## Closed ideal phase lens of silicon–germanium

The equilibrium between a silicon–germanium melt and its mixed crystal is fixed by four numbers, two melting temperatures and two enthalpies of melting, when both phases are ideal solutions and the enthalpies of melting are independent of temperature. The composition of each phase at a given temperature then follows in closed form.

### Premises and conventions

All amounts are counted in moles of atoms. The letter $x$ denotes the mole fraction of silicon, so that $1-x$ is that of germanium. The subscripts $l$ and $s$ denote liquid and solid, and $i$ stands for Si or Ge. The premises are these.

1. The solid and the liquid are bulk phases at one temperature $T$ and one fixed pressure. Strain and interface energies are set to zero, and no third phase is admitted.
2. The components mix ideally in each phase $\varphi=l,s$ over the whole range of composition. With $\mu_i^{\varphi,0}(T)$ the molar Gibbs energy of pure $i$ in phase $\varphi$, the molar Gibbs energy of the solution is
$$g^\varphi(x)=x\,\mu_{\rm Si}^{\varphi,0}+(1-x)\,\mu_{\rm Ge}^{\varphi,0}+RT\left[x\ln x+(1-x)\ln(1-x)\right].$$
3. The molar enthalpy of melting $L_i>0$ of each pure component is independent of temperature between the two melting points.
4. The melting temperatures satisfy $T_{\rm Ge}<T_{\rm Si}$.

Between the melting points, pure solid germanium and pure liquid silicon are metastable reference states. Premise 3 extends their Gibbs energies into this interval.

### Gibbs energy of melting of a pure component

Define $\Delta G_i(T)=\mu_i^{l,0}-\mu_i^{s,0}$. The Gibbs–Helmholtz relation at constant pressure reads
$$\frac{d}{dT}\left(\frac{\Delta G_i}{T}\right)=-\frac{L_i}{T^2}.$$
Pure solid and pure liquid coexist at $T_i$, hence $\Delta G_i(T_i)=0$. Integration from $T_i$ to $T$ with constant $L_i$ gives
$$\frac{\Delta G_i(T)}{T}=-L_i\int_{T_i}^{T}\frac{dT'}{T'^2}=L_i\left(\frac1T-\frac1{T_i}\right).$$
Division by $R$ and exponentiation define the dimensionless factor
$$q_i(T)=\exp\left[\frac{\Delta G_i}{RT}\right]=\exp\left[\frac{L_i}{R}\left(\frac1T-\frac1{T_i}\right)\right].$$
It equals 1 at $T_i$. Its logarithmic derivative, $-L_i/(RT^2)$, is negative, so $q_i$ falls as $T$ rises. Therefore
$$q_{\rm Si}>1,\qquad 0<q_{\rm Ge}<1\qquad\text{for } T_{\rm Ge}<T<T_{\rm Si}.$$

### Chemical potentials in an ideal phase

For one phase with amounts $n_{\rm Si}$ and $n_{\rm Ge}$, let $n=n_{\rm Si}+n_{\rm Ge}$ and $x=n_{\rm Si}/n$. The total Gibbs energy is $G=n\,g(x)$. Since
$$\frac{\partial x}{\partial n_{\rm Si}}=\frac{1-x}{n},\qquad \frac{\partial x}{\partial n_{\rm Ge}}=-\frac{x}{n},$$
the chemical potentials are
$$\mu_{\rm Si}=g+(1-x)g',\qquad \mu_{\rm Ge}=g-xg'.$$
Premise 2 gives the derivative
$$g'=\mu_{\rm Si}^{0}-\mu_{\rm Ge}^{0}+RT\ln\frac{x}{1-x}.$$
In $\mu_{\rm Si}$ the pure-component terms combine to $\mu_{\rm Si}^{0}$. The logarithms combine as
$$x\ln x+(1-x)\ln(1-x)+(1-x)\ln x-(1-x)\ln(1-x)=\ln x.$$
The same steps for germanium leave $\ln(1-x)$. Thus, in either phase,
$$\mu_{\rm Si}=\mu_{\rm Si}^{0}+RT\ln x,\qquad \mu_{\rm Ge}=\mu_{\rm Ge}^{0}+RT\ln(1-x).$$

### Equilibrium conditions and their solution

Let both phases be present, each containing both components. Transfer of $dn_i$ moles of component $i$ from solid to liquid at fixed temperature and pressure changes the total Gibbs energy by
$$dG=\sum_i\left(\mu_i^l-\mu_i^s\right)dn_i.$$
The two transfers are independent and each can have either sign. A minimum of $G$ therefore requires $\mu_i^l=\mu_i^s$ for each component. For silicon this means
$$\mu_{\rm Si}^{l,0}+RT\ln x_l=\mu_{\rm Si}^{s,0}+RT\ln x_s,$$
or $\ln(x_s/x_l)=\Delta G_{\rm Si}/(RT)=\ln q_{\rm Si}$. With the corresponding step for germanium,
$$x_s=q_{\rm Si}\,x_l,\qquad 1-x_s=q_{\rm Ge}\,(1-x_l).$$

These are two linear equations for two unknowns. Their sum eliminates $x_s$:
$$1=q_{\rm Si}x_l+q_{\rm Ge}(1-x_l)=q_{\rm Ge}+(q_{\rm Si}-q_{\rm Ge})x_l.$$
The difference $q_{\rm Si}-q_{\rm Ge}$ is positive between the melting points, so division by it is allowed. The result is
$$\boxed{x_l=\frac{1-q_{\rm Ge}}{q_{\rm Si}-q_{\rm Ge}},\qquad x_s=q_{\rm Si}\,x_l=\frac{q_{\rm Si}(1-q_{\rm Ge})}{q_{\rm Si}-q_{\rm Ge}}.}$$
The function $x_l(T)$ is the liquidus and $x_s(T)$ is the solidus. The germanium fractions $y=1-x$ are
$$y_l=\frac{q_{\rm Si}-1}{q_{\rm Si}-q_{\rm Ge}},\qquad y_s=q_{\rm Ge}\,y_l.$$

### Why the lens is closed

Between the melting points $1-q_{\rm Ge}$, $q_{\rm Si}-1$ and $q_{\rm Ge}$ are positive. The formulas for $x_l$, $x_s$, $y_l$ and $y_s$ then show that all four fractions are positive, and so each lies between 0 and 1. The width of the two-phase region is
$$x_s-x_l=(q_{\rm Si}-1)x_l=\frac{(q_{\rm Si}-1)(1-q_{\rm Ge})}{q_{\rm Si}-q_{\rm Ge}}>0.$$
The solid is richer in silicon than the liquid with which it coexists.

At $T_{\rm Si}$ one has $q_{\rm Si}=1$, which gives $x_l=x_s=1$. At $T_{\rm Ge}$ one has $q_{\rm Ge}=1$, which gives $x_l=x_s=0$. The two curves meet at both pure components and enclose the two-phase region.

Above $T_{\rm Si}$, with premise 3 extended to that temperature, both factors are below 1. The weighted mean $q_{\rm Si}x_l+q_{\rm Ge}(1-x_l)$ is then below 1 for every $x_l$ from 0 to 1, and the equilibrium conditions have no solution. Below $T_{\rm Ge}$, with premise 3 extended to that temperature, both factors exceed 1 and the mean exceeds 1, again without a solution.

Each curve rises monotonically with temperature. This follows from the ratios
$$\frac{x_l}{1-x_l}=\frac{1-q_{\rm Ge}}{q_{\rm Si}-1},\qquad
\frac{x_s}{1-x_s}=\frac{q_{\rm Ge}^{-1}-1}{1-q_{\rm Si}^{-1}}.$$
As $T$ rises, both $q_i$ fall. Each numerator increases and each positive denominator decreases, so both ratios increase. Since $x/(1-x)$ increases with $x$, both silicon fractions increase as well. Every intermediate composition therefore has one liquidus temperature and one solidus temperature.

The monotonic rise of $x_l$ and $x_s$ between their common endpoints allows both curves to be drawn as temperature against silicon fraction, here for assumed melting temperatures $T_{\rm Si}=$ 1690 K and $T_{\rm Ge}=$ 1210 K and assumed enthalpies of melting $L_{\rm Si}=$ 50 kJ/mol and $L_{\rm Ge}=$ 37 kJ/mol. The liquidus lies above the solidus at every intermediate composition, and the two meet only at the pure components. A horizontal line between the melting points cuts the liquidus at $x_l$ and the solidus at the larger fraction $x_s$.

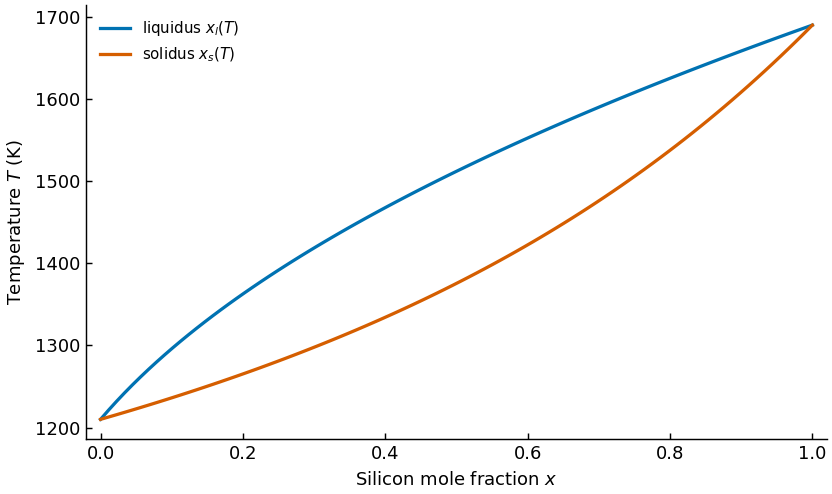

### Stability of the coexisting phases

Equal chemical potentials make the Gibbs energy stationary. Convexity shows that the stationary state is the global minimum. In either phase,
$$\frac{d^2g^\varphi}{dx^2}=RT\left(\frac1x+\frac1{1-x}\right)=\frac{RT}{x(1-x)}>0.$$
The tangent to $g^\varphi$ at $x$, evaluated at another fraction $z$, is
$$g^\varphi(x)+(z-x)\frac{dg^\varphi}{dx}=z\,\mu_{\rm Si}^\varphi+(1-z)\,\mu_{\rm Ge}^\varphi.$$
Equality of both chemical potentials makes the tangent to $g^l$ at $x_l$ coincide with the tangent to $g^s$ at $x_s$. A strictly convex function lies above its tangent except at the point of contact. The common line consequently lies below both Gibbs-energy curves except at its two contacts.

Take an overall silicon fraction $X$ with $x_l<X<x_s$. Any division of the material into solid and liquid portions has a mean Gibbs energy no lower than the common line at $X$. A mixture of liquid at $x_l$ and solid at $x_s$ reaches the line and is the equilibrium state. If $f_s$ is the molar fraction of material that is solid, conservation of silicon requires
$$X=(1-f_s)x_l+f_sx_s,\qquad f_s=\frac{X-x_l}{x_s-x_l}.$$

Outside the lens the stable phase follows from a similar comparison. Consider a liquid of composition $X_{\rm Si}=X$, $X_{\rm Ge}=1-X$, and a trial solid of composition $z_{\rm Si}=z$, $z_{\rm Ge}=1-z$. The height of the solid curve above the tangent of the liquid is
$$D(z)=RT\sum_i z_i\ln\frac{z_i}{q_iX_i}.$$
Set $S=\sum_i q_iX_i$ and $w_i=q_iX_i/S$. The fractions $w_i$ sum to 1, and
$$D(z)=RT\sum_i z_i\ln\frac{z_i}{w_i}-RT\ln S.$$
From $\ln u\le u-1$ with $u=w_i/z_i$, the first sum is at least $\sum_i(z_i-w_i)=0$, with equality at $z_i=w_i$. The smallest value of $D$ is thus $-RT\ln S$. The sum $S=q_{\rm Ge}+(q_{\rm Si}-q_{\rm Ge})X$ increases with $X$ and equals 1 at $X=x_l$. For $X<x_l$ one has $S<1$ and $D>0$, so the liquid is stable against every trial solid.

For a solid of composition $X$ and a trial liquid, the factors $q_i$ are replaced by $1/q_i$. The corresponding sum is
$$S'=\frac{X}{q_{\rm Si}}+\frac{1-X}{q_{\rm Ge}}.$$
It decreases with $X$ and equals $x_l+(1-x_l)=1$ at $X=x_s$. For $X>x_s$ it is below 1, and the solid is stable against every trial liquid.

### The silicon-rich limit

Let $\tau=T_{\rm Si}-T$ be the small positive distance below the melting point of silicon, and define
$$a=\frac{L_{\rm Si}}{RT_{\rm Si}^2},\qquad b=\frac{L_{\rm Ge}}{RT_{\rm Si}^2},\qquad k_0=q_{\rm Ge}(T_{\rm Si}).$$
The equilibrium segregation coefficient of germanium, $k=y_s/y_l$, equals $q_{\rm Ge}(T)$ throughout the lens. Its limit for vanishing germanium content is therefore $k_0$.

The inverse temperature has the expansion
$$\frac1T-\frac1{T_{\rm Si}}=\frac{\tau}{T_{\rm Si}^2}+\frac{\tau^2}{T_{\rm Si}^3}+O(\tau^3).$$
Insertion into the two exponentials gives
$$q_{\rm Si}-1=a\tau\left[1+\left(\frac1{T_{\rm Si}}+\frac a2\right)\tau\right]+O(\tau^3),\qquad q_{\rm Ge}=k_0(1+b\tau)+O(\tau^2).$$
The denominator of $y_l$ becomes
$$q_{\rm Si}-q_{\rm Ge}=(1-k_0)\left[1+\frac{a-k_0b}{1-k_0}\,\tau\right]+O(\tau^2).$$
Division yields the liquidus, and multiplication by $q_{\rm Ge}$ yields the solidus:
$$y_l=\frac{a\tau}{1-k_0}(1+c_l\tau)+O(\tau^3),\qquad y_s=\frac{k_0a\tau}{1-k_0}(1+c_s\tau)+O(\tau^3),$$
$$c_l=\frac1{T_{\rm Si}}+\frac a2-\frac{a-k_0b}{1-k_0},\qquad c_s=c_l+b.$$
To first order the difference is $y_l-y_s=a\tau$. The initial width of the lens is set by the melting data of silicon, while $k_0$ sets the ratio $y_s/y_l$ to this order.

### Numerical illustration

Consider a model silicon–germanium system at 1670 K. Its assumed melting temperatures are $T_{\rm Si}=$ 1690 K and $T_{\rm Ge}=$ 1210 K. Its assumed enthalpies of melting are $L_{\rm Si}=$ 50 kJ/mol and $L_{\rm Ge}=$ 37 kJ/mol. The numbers below are results of this model.

The temperature lies $\tau=$ 20 K below the model's silicon melting point. The two factors are $q_{\rm Si}=$ 1.0435 and $q_{\rm Ge}=$ 0.3631. The closed formulas give the silicon fractions $x_l=$ 0.9360 and $x_s=$ 0.9768.

The limiting segregation coefficient is $k_0=$ 0.3518. The table compares the germanium fractions from the closed lens with the expansions through first and second order in $\tau$.

| Formula | $y_l$ | $y_s$ |
|---|---|---|
| Closed lens | 0.06398 | 0.02323 |
| First order | 0.06497 | 0.02286 |
| Second order | 0.06398 | 0.02322 |

The first-order formula overestimates the germanium content of the liquid and underestimates that of the solid. These directions agree with the signs $c_l<0$ and $c_s>0$ for the assumed parameters. The second-order terms bring both fractions closer to the closed lens.

For an overall silicon fraction $X=$ 0.96, which lies between $x_l$ and $x_s$, the lever relation gives a solid fraction $f_s=$ 0.589. At equilibrium the model material thus consists of 58.9 mole percent crystal with silicon fraction 0.9768 and 41.1 mole percent melt with silicon fraction 0.9360.